## Appendix: The straight saturation curve in the criterion for onset of nucleate boiling

### Conventions and the standard result

Liquid at pressure $p_0$ and saturation temperature $T_s=T_{\rm sat}(p_0)$ flows along a heated wall at temperature $T_w$. The heat flux $q$ from wall to liquid is positive, $y$ is the distance from the wall, and $\Theta=T_w-T_s$ is the wall superheat. The liquid has conductivity $k_l$ and surface tension $\sigma$. The vapour has density $\rho_v$ at $(p_0,T_s)$, and $h_{fg}$ is the latent heat per unit mass.

The criterion rests on these premises:

1. Near the wall the liquid temperature is $T(y)=T_w-qy/k_l$.
2. A vapour embryo on a cavity of mouth radius $r$ is a hemisphere of radius $r$, so its top lies at $y=r$.
3. The embryo grows if the liquid at its top is at least as hot as the equilibrium temperature $T_b(r)$ of a bubble of that radius.
4. Cavities of all radii are available.
5. The saturation curve is replaced by its tangent at $T_s$.

Premises 1 to 3 require $\Theta\ge qr/k_l+T_b(r)-T_s$. By premise 4, boiling starts at the smallest superheat that any radius permits:

$$\Theta=\min_r\left[\frac{qr}{k_l}+T_b(r)-T_s\right].$$

Premise 5 gives $T_b-T_s=B/r$ with $B=2\sigma T_s/(\rho_v h_{fg})$, as derived below. The derivative of the bracket vanishes when $q/k_l=B/r^2$, which is the tangency of the liquid profile and the bubble curve. Hence

$$r_0=\sqrt{\frac{2\sigma T_s k_l}{\rho_v h_{fg}\,q}},\qquad \Theta_0=2\sqrt{\frac{Bq}{k_l}},\qquad q=\frac{k_l\rho_v h_{fg}\,\Theta_0^2}{8\sigma T_s}.$$

This appendix drops premise 5 and keeps the other four.

### Where the assumption enters

Mechanical equilibrium sets the vapour pressure in the embryo to $p_0+2\sigma/r$. The specific volume of the liquid is neglected against that of the vapour, so phase equilibrium sets the same pressure to $p_{\rm sat}(T_b)$. Therefore

$$p_{\rm sat}(T_b)=p_0+\frac{2\sigma}{r}.$$

With the same neglect, the Clapeyron equation gives the slope $\rho_v h_{fg}/T_s$ at $T_s$. Using this slope over the whole interval from $T_s$ to $T_b$ yields $T_b-T_s=B/r$. This is the step at which the curvature of $p_{\rm sat}$ is lost.

To restore it, take the vapour as an ideal gas with specific gas constant $R_v=k_B/m$, where $m$ is the molecular mass, and take $h_{fg}$ as constant. Integration of the Clapeyron equation then gives

$$p_{\rm sat}(T)=p_0\exp\left[\frac{h_{fg}}{R_v}\left(\frac1{T_s}-\frac1T\right)\right].$$

Define

$$\beta=\frac{R_vT_s}{h_{fg}},\qquad \ell=\frac{2\sigma}{p_0},\qquad s=\frac{\ell}{r}.$$

The number $s$ is the capillary pressure divided by the liquid pressure. Solving for the bubble temperature gives

$$T_b(r)=\frac{T_s}{1-\beta\ln(1+s)}.$$

The second derivative of the saturation curve at $T_s$ is

$$p_{\rm sat}''(T_s)=p_0\left(\frac{h_{fg}}{R_vT_s^2}\right)^2(1-2\beta).$$

For $\beta<1/2$ the curve bends upward. A given capillary pressure is then reached at a smaller superheat than the tangent predicts, to leading order in the curvature.

### The first correction

Expansion in $s$ to second order gives

$$T_b-T_s=\beta T_s\left[s-\left(\tfrac12-\beta\right)s^2\right]=\frac Br-\left(\tfrac12-\beta\right)\frac{B\ell}{r^2}.$$

The second form uses $B=\beta T_s\ell$, which follows from $\rho_v=p_0/(R_vT_s)$.

The new term is a small perturbation of the function to be minimised. Since that function is stationary at $r_0$, a first-order displacement of the radius changes its minimum value in second order. The first-order change of the minimum is thus the new term evaluated at $r_0$. With $r_0^2=Bk_l/q$,

$$\boxed{\;\Theta\simeq 2\sqrt{\frac{Bq}{k_l}}-\left(\tfrac12-\beta\right)\frac{2\sigma}{p_0}\frac{q}{k_l}\;}$$

The correction is proportional to $q$, whereas the leading term grows as $\sqrt q$. Their ratio is $-(\tfrac12-\beta)s_0/2$, with $s_0=\ell/r_0$.

The critical radius follows from the corrected tangency condition $q/k_l=B/r^2-2(\tfrac12-\beta)B\ell/r^3$. To first order,

$$r_c\simeq r_0-\left(\tfrac12-\beta\right)\frac{2\sigma}{p_0}.$$

At given $q$ the critical cavity is smaller by a length that does not depend on the flux.

If the wall superheat is given instead, let $q_0=k_l\Theta^2/(4B)$ be the standard onset flux. Inserting $q=q_0(1+\delta)$ in the boxed relation and keeping first order gives $\delta=(\tfrac12-\beta)\ell/r_0$, where $r_0=2B/\Theta$. Thus

$$q\simeq\frac{k_l\rho_vh_{fg}\Theta^2}{8\sigma T_s}\left[1+\left(\tfrac12-\beta\right)\frac{\Theta}{2\beta T_s}\right].$$

Surface tension cancels from the relative correction to the flux.

### Size in a silicon microchannel

Consider a square channel of side 200 µm in silicon, carrying model water at 100 kPa. The molecular mass is 18.015 amu. The assumed parameters are $T_s$ = 373 K, $h_{fg}$ = 2.26 × 10⁶ J/kg, $\sigma$ = 0.059 N/m and $k_l$ = 0.68 W/(m K). The results below belong to this model.

These inputs give $\beta$ = 0.0762, $\ell$ = 1.18 µm and $B$ = 33.5 µm K. The critical radius shrinks by 0.500 µm at every flux, to first order.

The table compares three values of the onset superheat: the standard result, the result with the first correction, and the numerical minimum with the complete expression for $T_b(r)$.

| $q$ (W/cm²) | $s_0$ | $r_0$ (µm) | Standard $\Theta_0$ (K) | First correction included (K) | Complete $T_b(r)$ (K) |
|---|---|---|---|---|---|
| 25 | 0.124 | 9.55 | 7.02 | 6.84 | 6.84 |
| 50 | 0.175 | 6.75 | 9.93 | 9.56 | 9.57 |
| 100 | 0.247 | 4.77 | 14.04 | 13.31 | 13.34 |

At 100 W/cm² the correction lowers the onset superheat by 0.735 K, or 5.24 percent. What remains between the corrected value and the complete calculation is less than a tenth of the correction.

The first correction lowers the onset superheat along a straight line in $q$, and the lowering found with the complete $T_b(r)$ falls slightly below this line as the flux rises. Plotted is the difference $\Theta_0-\Theta$ from the standard result against the wall heat flux, at the fixed pressure $p_0$ = 100 kPa and saturation temperature $T_s$ = 373 K, with the other properties of the model water as given above.

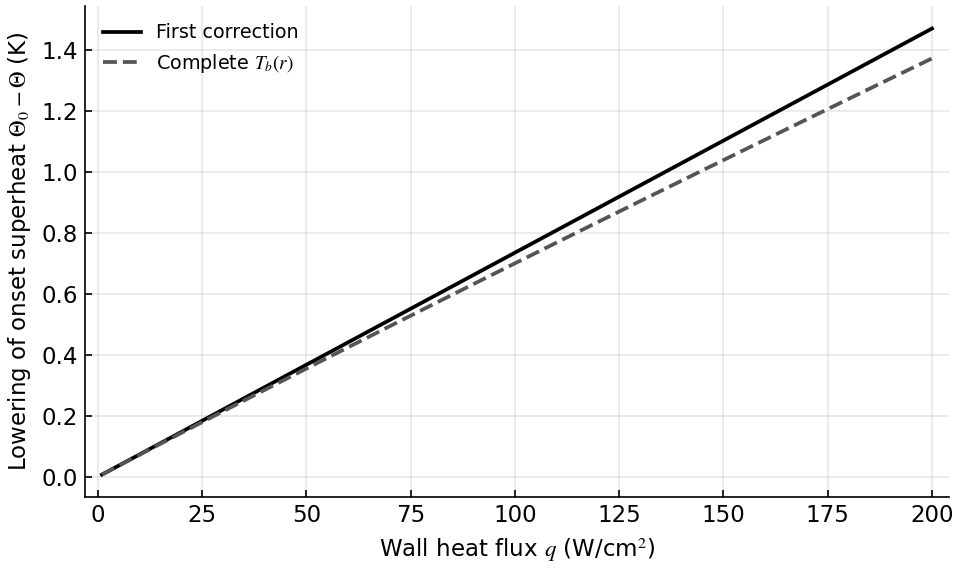

At the fixed superheat of 14.04 K, the first correction raises the onset flux by 10.5 percent. Maximising the permitted flux over $r$ with the complete $T_b(r)$ gives a rise of 11.4 percent.

The channel size converts this shift into an operating condition. Let the same flux enter through the whole perimeter, and let the local Nusselt number, based on the hydraulic diameter $D$, have the assumed value ${\rm Nu}$ = 4. For a square channel $D$ equals the side. The bulk liquid temperature at onset is then

$$T_{\rm bulk}=T_s+\Theta-\frac{qD}{{\rm Nu}\,k_l}.$$

At 100 W/cm² the standard criterion places onset at $T_{\rm bulk}$ = 313.5 K, and the corrected criterion places it at 312.8 K. At fixed flux and pressure, liquid warming along the channel therefore reaches the onset condition earlier than the straight saturation curve predicts.